# Measuring how long to average a silicon cavity's frequency

**Purpose.** We want to use a photonic-crystal cavity in a silicon membrane as a frequency reference near 1550 nm. Heat moves randomly in and out of the light-filled region, changes the refractive index there and makes the resonance wander. Each reading should carry no more than 5 MHz rms of this thermorefractive noise. The setting to choose is the averaging time, and it depends on how well the perforated membrane conducts heat.

**What is known.** The curves come from an analytical model at 300 K with a smooth Gaussian mode. The two discs represent membranes 220 nm thick, with rough conductivities of 60 W/(m K) without holes and 20 W/(m K) with them. The second value is only an illustration, and it is the one we need to replace. The ball is a limiting case for heat escaping in three dimensions; uniform silicon could not confine the light.

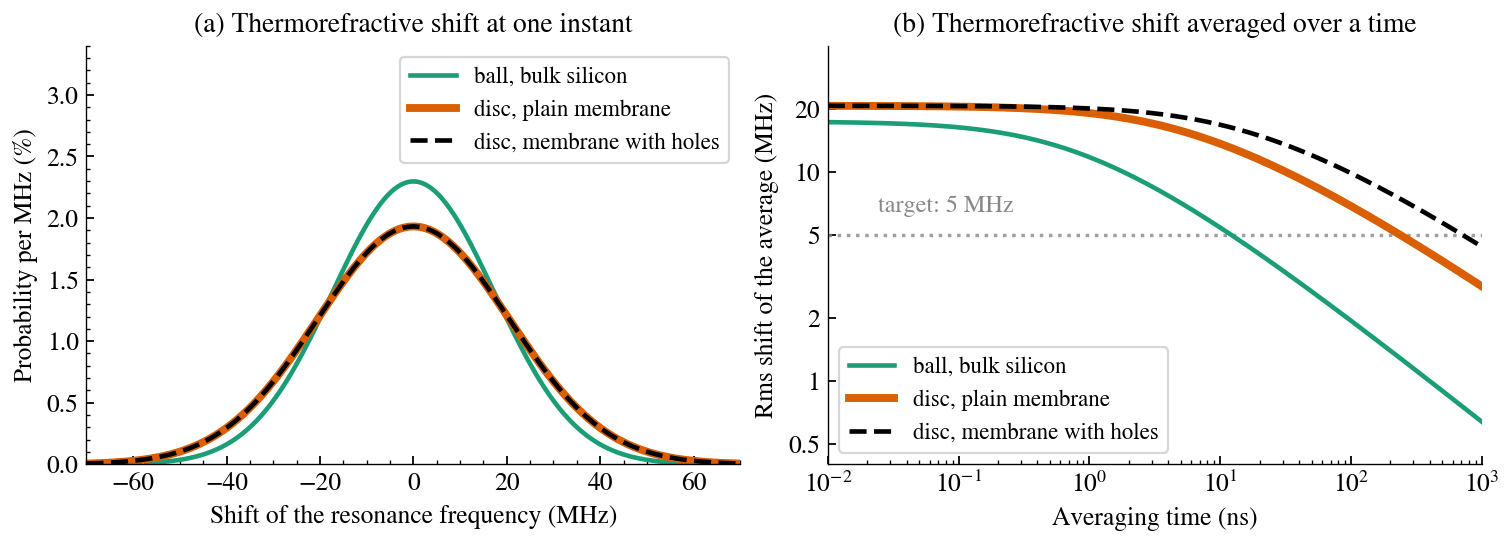

**Why measure averages.** In panel (a) the dashed curve lies exactly on the orange one. Conductivity sets how quickly a temperature fluctuation fades, not how large it is at equilibrium, so even a perfect histogram of instantaneous shifts would tell us nothing about heat flow. In panel (b) the two curves separate. They have the same shape, with the dashed one displaced to the right by a factor of three in time, the inverse ratio of the conductivities.

**Provisional setting: 1 µs.** At the right edge of panel (b), both disc curves are below the dotted line. To find the safety margin, read the time $t_5$ at which the dashed curve crosses that line. For the same mode and heat capacity, the required time varies as $1/\kappa$, where $\kappa$ is the conductivity. A 1 µs average therefore meets the target down to

$$\kappa_{\min}=20\ \mathrm{W/(m\,K)}\times\frac{t_5}{1\ \mathrm{µs}},$$

or about 14 W/(m K). A membrane that conducts less well needs a longer average.

**The measurement**

1. *Compare two averaging times, 10 ns and 1 µs.* A real mode has fringes and some field in the holes, which makes the overall size of the noise uncertain. On these logarithmic axes, a change in size moves a curve vertically, while a change in conductivity moves it horizontally. The ratio of the two rms values removes the size. The orange curve gives roughly $14/2.8=5$; the dashed curve, still bending at 10 ns, gives just under 4.

2. *Use a test cavity with $Q$ near one million.* It stores light for about 0.8 ns, short enough to follow 10 ns averages. At $Q$ = 5 million the storage time is 4 ns, and the cavity itself would smooth the shorter readings.

3. *Extend the hole pattern well beyond 10 µm from the cavity.* At 20 W/(m K), heat spreads about 7 µm in 1 µs. With a smaller pattern, the longer average would also sense the surroundings.

4. *Record a few thousand well-separated windows of each length.* This fixes each rms value to between 1 and 2%, enough to tell the two ratios apart. Keep the probe too weak to heat the silicon, and subtract the detector and laser noise, measured separately.

Acoustic vibrations shift the resonance by more than the thermal noise does at any one instant, but mostly at gigahertz frequencies. They should largely cancel within 10 ns.

**Using the result.** Find the horizontal displacement of the disc curve that reproduces the measured ratio, then adjust its height to the measured rms values. The new crossing with 5 MHz is the averaging time to adopt. If the ratio matches neither disc, the same procedure still works, provided that heat spreads by ordinary diffusion in the plane. A third average, at 100 ns, tests this: it should fall on the fitted curve.

**If the target is tightened.** Budget more time than the usual square-root rule suggests. Between 100 ns and 1 µs, the orange curve falls by a factor of about 2.4, whereas independent readings would give $\sqrt{10}\approx3.2$. In a thin sheet, heat can escape only sideways, and the memory of a fluctuation fades slowly. If the reference must be both quieter and faster, choose a hole pattern that conducts heat better before asking for a longer average.